# Slope of the rest potential and the mean ligand number

A ligand that binds a metal ion lowers the concentration of the free ion, and with it the equilibrium potential of the metal. Under the premises below, the slope of this potential against the logarithm of the free-ligand concentration measures the mean number of ligands bound per dissolved metal atom.

## 1. Notation and premises

A metal M dips into a solution of its ion $\mathrm{M}^{z+}$, $z>0$, and of a ligand L with charge number $z_L$. The solution holds the species $\mathrm{ML}_i$, $i=0,1,\dots,N$, with $N\ge 1$, charge numbers $z+iz_L$ and concentrations $c_i$. The species $i=0$ is the solvated ion; coordinated solvent is not written.

$[\mathrm L]$ is the concentration of **free** ligand, neither bound to metal nor protonated. With the standard concentration $c^\circ=1$ mol/L, define

$$x=\frac{[\mathrm L]}{c^\circ},\qquad u=\ln x .$$

$R$ is the gas constant, $F$ the Faraday constant and $T$ the temperature. $E$ is the potential of the metal minus that of a reference electrode. The potential of the reference relative to the bulk solution, any liquid junction included, is taken as constant.

- **A1.** Temperature and pressure are constant. The solution is uniform. The electrode is the pure solid metal, of unit activity.
- **A2.** All dissolved metal is in the oxidation state $z$ and in the mononuclear species $\mathrm{ML}_i$. No metal compound precipitates.
- **A3.** The complexation reactions and the reaction $\mathrm{M}^{z+}+z\,e^-\rightleftharpoons\mathrm{M(s)}$ are at equilibrium, and no other electrode reaction carries current. The rest (zero-current) potential is therefore the equilibrium potential of this couple.
- **A4.** The activity coefficients $\gamma_i$ of the complexes and $\gamma_L$ of the ligand, and the activity of the solvent, do not change with $[\mathrm L]$ or with $c_M$.
- **A5.** The total dissolved metal $c_M=\sum_i c_i$ is held fixed while $[\mathrm L]$ is varied.

Derivatives with respect to $u$ compare equilibrium states of baths that have the same $c_M$ and different $[\mathrm L]$.

## 2. Equilibrium at the electrode

Let $\phi_S$ and $\phi_M$ be the inner electric potentials of solution and metal. A dissolved species $j$ with charge number $z_j$ has the electrochemical potential

$$\tilde\mu_j=\mu_j^\circ+RT\ln\frac{\gamma_jc_j}{c^\circ}+z_jF\phi_S . \tag{1}$$

Electrons in the metal have $\tilde\mu_e=\mu_e-F\phi_M$, and the metal atoms have the chemical potential $\mu_M$. By A1, $\mu_e$, $\mu_M$ and all $\mu_j^\circ$ are constants.

At equilibrium (A3) the electrochemical potentials of the two sides of the electrode reaction are equal, $\tilde\mu_0+z\tilde\mu_e=\mu_M$. Insert (1) and collect the electric terms:

$$zF(\phi_M-\phi_S)=\mu_0^\circ+z\mu_e-\mu_M+RT\ln\frac{\gamma_0c_0}{c^\circ}.$$

By the convention on the reference, $E$ differs from $\phi_M-\phi_S$ by a constant. Divide by $zF$ and gather all constants into the standard potential $E^\circ$. This gives the Nernst equation,

$$E=E^\circ+b\ln\frac{\gamma_0c_0}{c^\circ},\qquad b\equiv\frac{RT}{zF}. \tag{2}$$

By A4 the formal potential $E^{\circ\prime}=E^\circ+b\ln\gamma_0$ is a constant too, so

$$E=E^{\circ\prime}+b\ln\frac{c_0}{c^\circ}. \tag{3}$$

The ligand acts on $E$ through $c_0$. It remains to find $c_0$ as a function of $x$.

## 3. Equilibrium in the solution

For the overall reaction $\mathrm M^{z+}+i\,\mathrm L\rightleftharpoons\mathrm{ML}_i$, A3 requires $\tilde\mu_i=\tilde\mu_0+i\tilde\mu_L$. Both sides contain the electric term $(z+iz_L)F\phi_S$, which cancels. With $\Delta_iG^\circ=\mu_i^\circ-\mu_0^\circ-i\mu_L^\circ$, equation (1) leaves

$$\frac{\gamma_ic_i}{\gamma_0c_0\,(\gamma_Lx)^i}=\exp\left(-\frac{\Delta_iG^\circ}{RT}\right)\equiv\beta_i^\circ . \tag{4}$$

Solve for $c_i$:

$$c_i=\beta_i\,x^i\,c_0,\qquad \beta_i\equiv\beta_i^\circ\,\frac{\gamma_0\gamma_L^{\,i}}{\gamma_i},\qquad \beta_0=1 . \tag{5}$$

The overall stability constants $\beta_i$ are dimensionless, and by A1 and A4 they depend neither on $x$ nor on $c_M$. A complex that does not form is given $\beta_i=0$. Where all complexes form, the stepwise constants are $K_i=\beta_i/\beta_{i-1}$, so that $\beta_i=K_1K_2\cdots K_i$.

By A2 the metal balance is the sum of (5) over $i$:

$$c_M=c_0\,P(x),\qquad P(x)\equiv\sum_{i=0}^N\beta_ix^i . \tag{6}$$

$P$ is the binding polynomial. Each $c_i$ is proportional to the first power of $c_0$, because each complex holds one metal atom; this is what lets $c_0$ be factored out.

The fraction of the metal present as $\mathrm{ML}_i$ follows from (5) and (6):

$$\alpha_i=\frac{c_i}{c_M}=\frac{\beta_ix^i}{P(x)},\qquad \sum_i\alpha_i=1 . \tag{7}$$

The concentration of bound ligand is $\sum_i i\,c_i$. The **mean ligand number** is this amount per dissolved metal atom:

$$\bar n\equiv\frac{\sum_i i\,c_i}{c_M}=\sum_i i\,\alpha_i=\frac{\sum_i i\,\beta_ix^i}{\sum_i\beta_ix^i}. \tag{8}$$

At given $x$, neither $\alpha_i$ nor $\bar n$ depends on $c_M$.

## 4. The slope theorem

**Step 1: eliminate the free ion.** Put $c_0=c_M/P$ from (6) into (3):

$$E=E_*-b\ln P(x),\qquad E_*\equiv E^{\circ\prime}+b\ln\frac{c_M}{c^\circ}. \tag{9}$$

Since $P(0)=1$, $E_*$ is the rest potential of a ligand-free bath with the same $c_M$. By A1, A4 and A5, both $E_*$ and $b$ are independent of $u$.

**Step 2: differentiate the polynomial.** Write $x^i=e^{iu}$. The $\beta_i$ are constants, so each term is multiplied by its own index:

$$\frac{dP}{du}=\sum_i i\,\beta_ie^{iu}.$$

Divide by $P$ and compare with (8):

$$\frac{d\ln P}{du}=\bar n . \tag{10}$$

**Step 3: combine.** Differentiate (9) and use (10). Because $c^\circ$ is constant, $du=d\ln[\mathrm L]$.

> **Theorem.** Under A1–A5, for any set of mononuclear complexes and any values of their stability constants,
>
> $$\left(\frac{\partial E}{\partial\ln[\mathrm L]}\right)_{T,\,c_M}=-\frac{RT}{zF}\,\bar n . \tag{11}$$

Per decade of free ligand the slope is

$$S\equiv\frac{dE}{d\log_{10}x}=-(b\ln 10)\,\bar n . \tag{12}$$

Thus $\bar n$ follows from the local slope, $T$ and $z$, without knowledge of $E^\circ$ or of any $\beta_i$. By (9), a change of $c_M$ moves the whole curve $E(u)$ along the potential axis and leaves its slope at each $u$ unchanged.

The sign and the factor have a direct meaning. Remove an amount $\delta$ of metal per unit volume from the solution at fixed $x$. By (7) each $c_i$ falls by $\alpha_i\delta$, so $\bar n\delta$ of ligand is released and $z\delta$ of electrons is consumed. Raising $u$ by $du$ raises the chemical potential of the ligand by $RT\,du$, and hence the Gibbs energy of deposition by $\bar nRT\,du$ per mole of metal. Equilibrium is restored when the electrons supply the same amount: $-zF\,dE=\bar nRT\,du$.

## 5. Independence of the species discharged

In this section and the next, all $\beta_i$ are positive. Write the electrode reaction for any one complex,

$$\mathrm{ML}_i+z\,e^-\rightleftharpoons\mathrm{M(s)}+i\,\mathrm L .$$

Its Nernst equation follows on putting $c_0=c_i/(\beta_ix^i)$ into (3):

$$E=E_i^{\circ\prime}+b\ln\frac{c_i}{c^\circ}-i\,b\,u,\qquad E_i^{\circ\prime}=E^{\circ\prime}-b\ln\beta_i . \tag{13}$$

At fixed $c_i$ the slope would be $-ib$. At fixed $c_M$, however, $c_i=\alpha_ic_M$ varies. From (7), $\ln\alpha_i=\ln\beta_i+iu-\ln P$, and (10) gives

$$\frac{d\ln\alpha_i}{du}=i-\bar n . \tag{14}$$

Differentiate (13) with (14):

$$\frac{dE}{du}=b\,(i-\bar n)-i\,b=-b\,\bar n .$$

The index $i$ has dropped out. Every choice of the reacting complex gives the same rest potential and the same slope, so this slope cannot identify the complex through which charge is transferred.

## 6. Shape of the curve

**Curvature.** Differentiate $\bar n=\sum_i i\alpha_i$ and use (14):

$$\frac{d\bar n}{du}=\sum_i i\,(i-\bar n)\,\alpha_i=\sum_i i^2\alpha_i-\bar n^2\equiv\sigma^2 . \tag{15}$$

Here $\sigma^2=\sum_i(i-\bar n)^2\alpha_i$ is the variance of the ligand number over the dissolved metal. With (11),

$$\frac{d^2E}{du^2}=-b\,\sigma^2 . \tag{16}$$

For $0<x<\infty$ at least two fractions are positive, so $\bar n>0$ and $\sigma^2>0$. Hence $\bar n$ rises strictly with $u$, and $E(u)$ is strictly decreasing and strictly concave.

**Limits.** As $x\to0$, the lowest powers dominate (8): $\bar n/x\to\beta_1$, and $E\to E_*$ with vanishing slope. As $x\to\infty$, the highest powers dominate: $\bar n\to N$, and the slope tends to $-Nb$. Between these limits $\bar n$ takes each value in $(0,N)$ once.

**Maxima of the fractions.** For $0<i<N$, the right side of (14) changes from positive to negative where $\bar n=i$. The fraction of $\mathrm{ML}_i$ therefore peaks at the concentration where $dE/du=-ib$.

**Straight-line construction.** Give each species the line that (13) would yield if that species held all the metal:

$$\ell_i(u)=E_*-b\,(\ln\beta_i+iu).$$

Setting $c_i=\alpha_ic_M$ in (13) gives

$$E=\ell_i(u)+b\ln\alpha_i . \tag{17}$$

Since $\alpha_i<1$, the curve lies below every line. The lowest line at a given $u$ belongs to the most abundant species. The largest of $N+1$ fractions that sum to one is at least $1/(N+1)$, so

$$-b\ln(N+1)\le E-\min_i\ell_i<0 . \tag{18}$$

Neighbouring lines $\ell_{i-1}$ and $\ell_i$ cross at $x=1/K_i$, where $\alpha_{i-1}=\alpha_i$. The line $\ell_N$ is the asymptote at high ligand concentration, because $\alpha_N\to1$ there.

**Finite differences.** Integrate (11) from $u_1$ to $u_2>u_1$:

$$E(u_2)-E(u_1)=-b\int_{u_1}^{u_2}\bar n\,du . \tag{19}$$

A chord of the curve thus gives the average of $\bar n$ over the interval in $u$. As $\bar n$ is increasing,

$$\bar n(u_1)<\frac{E(u_1)-E(u_2)}{b\,(u_2-u_1)}<\bar n(u_2). \tag{20}$$

**Recovery of the constants.** Invert (9):

$$\sum_{i=1}^N\beta_ix^i=\exp\left(\frac{E_*-E}{b}\right)-1 .$$

Given $E_*$ and the potentials at $N$ distinct positive values $x_1,\dots,x_N$, this is a linear system for $\beta_1,\dots,\beta_N$. Its determinant is of Vandermonde type, $\prod_jx_j\prod_{j<k}(x_k-x_j)$, and is not zero. These potentials fix the constants uniquely.

## 7. Free ligand and total ligand

The variable in (11) is the free concentration. Let $c_L$ be the sum of free and metal-bound ligand, with protonated ligand not counted:

$$c_L=[\mathrm L]+\bar n\,c_M . \tag{21}$$

Differentiate at fixed $c_M$, using $d[\mathrm L]/du=[\mathrm L]$ and (15):

$$\frac{dc_L}{du}=[\mathrm L]+\sigma^2c_M>0 .$$

So $c_L$ rises strictly from zero to infinity with $[\mathrm L]$, and each $c_L$ determines one $[\mathrm L]$. The chain rule gives

$$\frac{dE}{d\ln c_L}=\frac{dE}{du}\,\frac{c_L}{dc_L/du}=-b\,\bar n\,g,\qquad g\equiv\frac{[\mathrm L]+\bar n\,c_M}{[\mathrm L]+\sigma^2c_M}. \tag{22}$$

A slope taken against $\ln c_L$ yields the apparent ligand number $\bar ng$. Since $\bar n$ and $\sigma^2$ are bounded, $g\to1$ as $c_M/[\mathrm L]\to0$.

## 8. What the premises contribute

**Constant activity coefficients and fixed metal.** Let the $\gamma_i$, $\gamma_L$ and $c_M$ vary, and keep the other premises, including constant solvent activity. Define the activities $a_0=\gamma_0c_0/c^\circ$ and $a_L=\gamma_Lx$. By (4) the metal balance reads

$$\frac{c_M}{c^\circ}=a_0\sum_i\frac{\beta_i^\circ a_L^{\,i}}{\gamma_i}.$$

The share of term $i$ in this sum is $\alpha_i$. The logarithmic differential is therefore

$$d\ln c_M=d\ln a_0+\sum_i\alpha_i\,(i\,d\ln a_L-d\ln\gamma_i).$$

Equation (2) gives $dE=b\,d\ln a_0$, so

$$dE=b\left(d\ln c_M-\bar n\,d\ln a_L+\sum_i\alpha_i\,d\ln\gamma_i\right). \tag{23}$$

A5 removes the first term. A4 removes the last and makes $d\ln a_L=du$. What remains is (11).

**One oxidation state and mononuclear species.** Keep A1, A4 and A5, but let a dissolved species $\mathrm X_s$ contain $m_s$ metal atoms and $i_s$ ligands, and need $z_s$ electrons for reduction to the metal. Let every reaction

$$\mathrm X_s+z_s\,e^-\rightleftharpoons m_s\,\mathrm{M(s)}+i_s\,\mathrm L$$

be at equilibrium. The charge number of $\mathrm X_s$ is $z_s+i_sz_L$. Balancing the electrochemical potentials as in Section 2 shows that $RT\ln(c_s/c^\circ)-i_sRTu-z_sFE$ is constant, so

$$d\ln c_s=i_s\,du+\frac{z_sF}{RT}\,dE .$$

The total metal is now $c_M=\sum_sm_sc_s$. Holding it fixed requires $\sum_sm_sc_s\,d\ln c_s=0$, whence

$$\frac{dE}{du}=-\frac{RT}{F}\,\frac{\sum_sm_si_sc_s}{\sum_sm_sz_sc_s}. \tag{24}$$

Three cases follow.

- With all $m_s=1$ and all $z_s=z$, equation (24) is (11).
- With all $m_s=1$ but several oxidation states, the slope is $-RT\bar n/(\bar zF)$. Here $\bar z=\sum_sz_sc_s/c_M$ is the mean oxidation state, and $\bar n$ is averaged over all states.
- With one oxidation state but polynuclear species, $z_s=m_sz$, and the slope is $-b\sum_sm_si_sc_s/\sum_sm_s^2c_s$. For equal concentrations of $\mathrm M^{z+}$ and $\mathrm M_2\mathrm L_2$ this is $-\tfrac45b$, whereas the bound ligand per metal atom is $\tfrac23$. Equation (11) therefore does not extend to arbitrary mixtures with polynuclear species.

## 9. Illustration: a model Cu(II)–ammonia bath

**Model.** Take a copper electrode, $z=2$ and $\mathrm L=\mathrm{NH_3}$, at $T$ = 298.15 K with a total dissolved copper concentration of 0.01 mol/L. The free ammonia runs from 0.001 to 1 mol/L.

The model is assumed to obey A1–A5 with $N=4$. Its copper species are $\mathrm{Cu}^{2+}$ and $\mathrm{Cu(NH_3)}_i^{2+}$, $i=1,\dots,4$. It contains no Cu(I), no hydroxo complex and no precipitate. The stepwise constants are assumed round values, and all results below are those of this model.

| $i$ | 1 | 2 | 3 | 4 |
|---|---|---|---|---|
| $\log_{10}K_i$ (assumed) | 4.0 | 3.5 | 3.0 | 2.0 |
| $\log_{10}\beta_i$ | 4.0 | 7.5 | 10.5 | 12.5 |

The potential scale is $b$ = 12.85 mV. Each bound ligand contributes $b\ln10$ = 29.58 mV per decade to the magnitude of the slope. Potentials are given as shifts $E-E_*$, which need no value of $E^\circ$.

**One point in full.** At $x$ = 0.001 the terms $\beta_ix^i$ for $i=0,\dots,4$ are 1, 10, 31.6, 31.6 and 3.16. Their sum is $P$ = 77.41, and their sum weighted with $i$ is 180.8. The ratio (8) is $\bar n$ = 2.335. Equation (9) gives a shift of -55.9 mV, and (12) a slope of -69.1 mV per decade.

**The whole range.** Equations (7), (8), (15), (9) and (12) give:

| $[\mathrm{NH_3}]$ (mol/L) | $\alpha_4$ | $\bar n$ | $\sigma^2$ | $E-E_*$ (mV) | $S$ (mV per decade) |
|---|---|---|---|---|---|
| 0.001 | 0.041 | 2.335 | 0.640 | -55.9 | -69.1 |
| 0.01 | 0.475 | 3.425 | 0.349 | -142.7 | -101.3 |
| 0.1 | 0.908 | 3.907 | 0.086 | -252.7 | -115.6 |
| 1 | 0.990 | 3.990 | 0.010 | -369.9 | -118.0 |

The slope steepens towards its limit $-4b\ln10$ = -118.3 mV per decade. It passes through $-3b\ln10$ at 0.00345 mol/L, where the triammine fraction has its maximum of 0.602. By (17), the curve lies below the asymptote $\ell_4$ by 41.1 mV at the lower end of the range and by 0.128 mV at the upper end.

The shift $E-E_*$ of the model bath at 298.15 K and fixed $c_M$ is plotted against the free ammonia concentration, from nearly ligand-free solution up to 0.1 mol/L, together with the lines $\ell_0,\dots,\ell_4$, also measured from $E_*$. The curve stays below every line and follows the lowest one, that of the most abundant species, rounding off the corners at $x=1/K_i$. As $\bar n$ rises, its slope passes smoothly from nearly zero towards the -118.3 mV per decade of $\ell_4$.

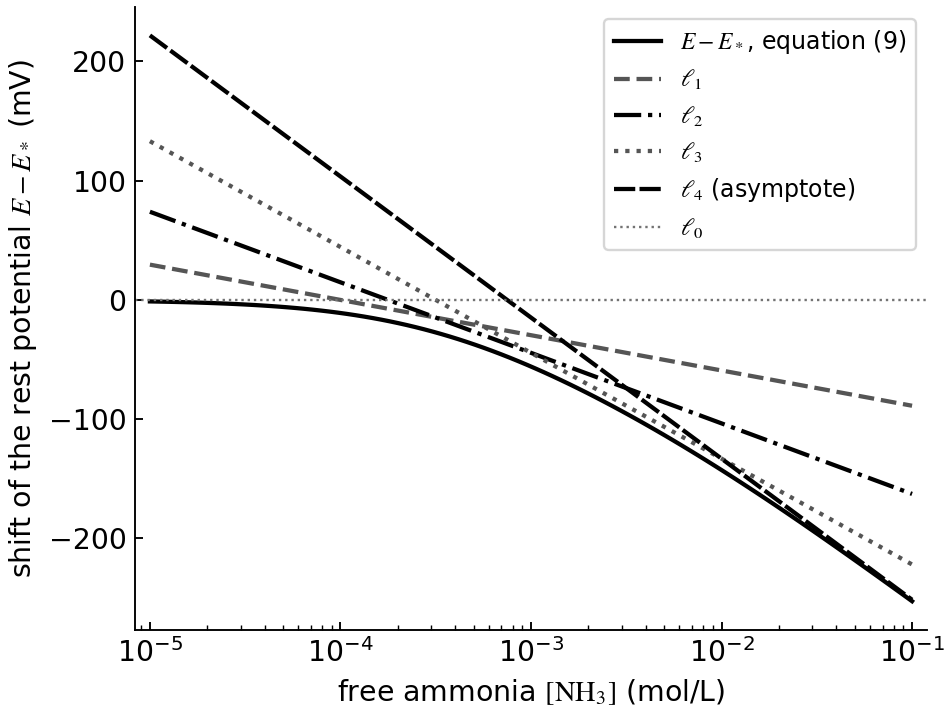

**Against total ammonia.** At the lower end, (21) gives $c_L$ = 0.0244 mol/L, and (22) gives $g$ = 3.29. A slope taken against $\ln c_L$ would there yield an apparent ligand number of 7.68, more than the four ligands that any complex of the model carries. At the upper end, $g$ = 1.040.

**Across the three decades.** The free $\mathrm{Cu}^{2+}$ concentration $c_M/P$ falls from 1.29 × 10⁻⁴ to 3.13 × 10⁻¹⁵ mol/L, and the rest potential falls by 314.0 mV. The chord has a slope of -104.7 mV per decade. By (19) this corresponds to an average ligand number of 3.539, which lies between the end values 2.335 and 3.990, as (20) requires.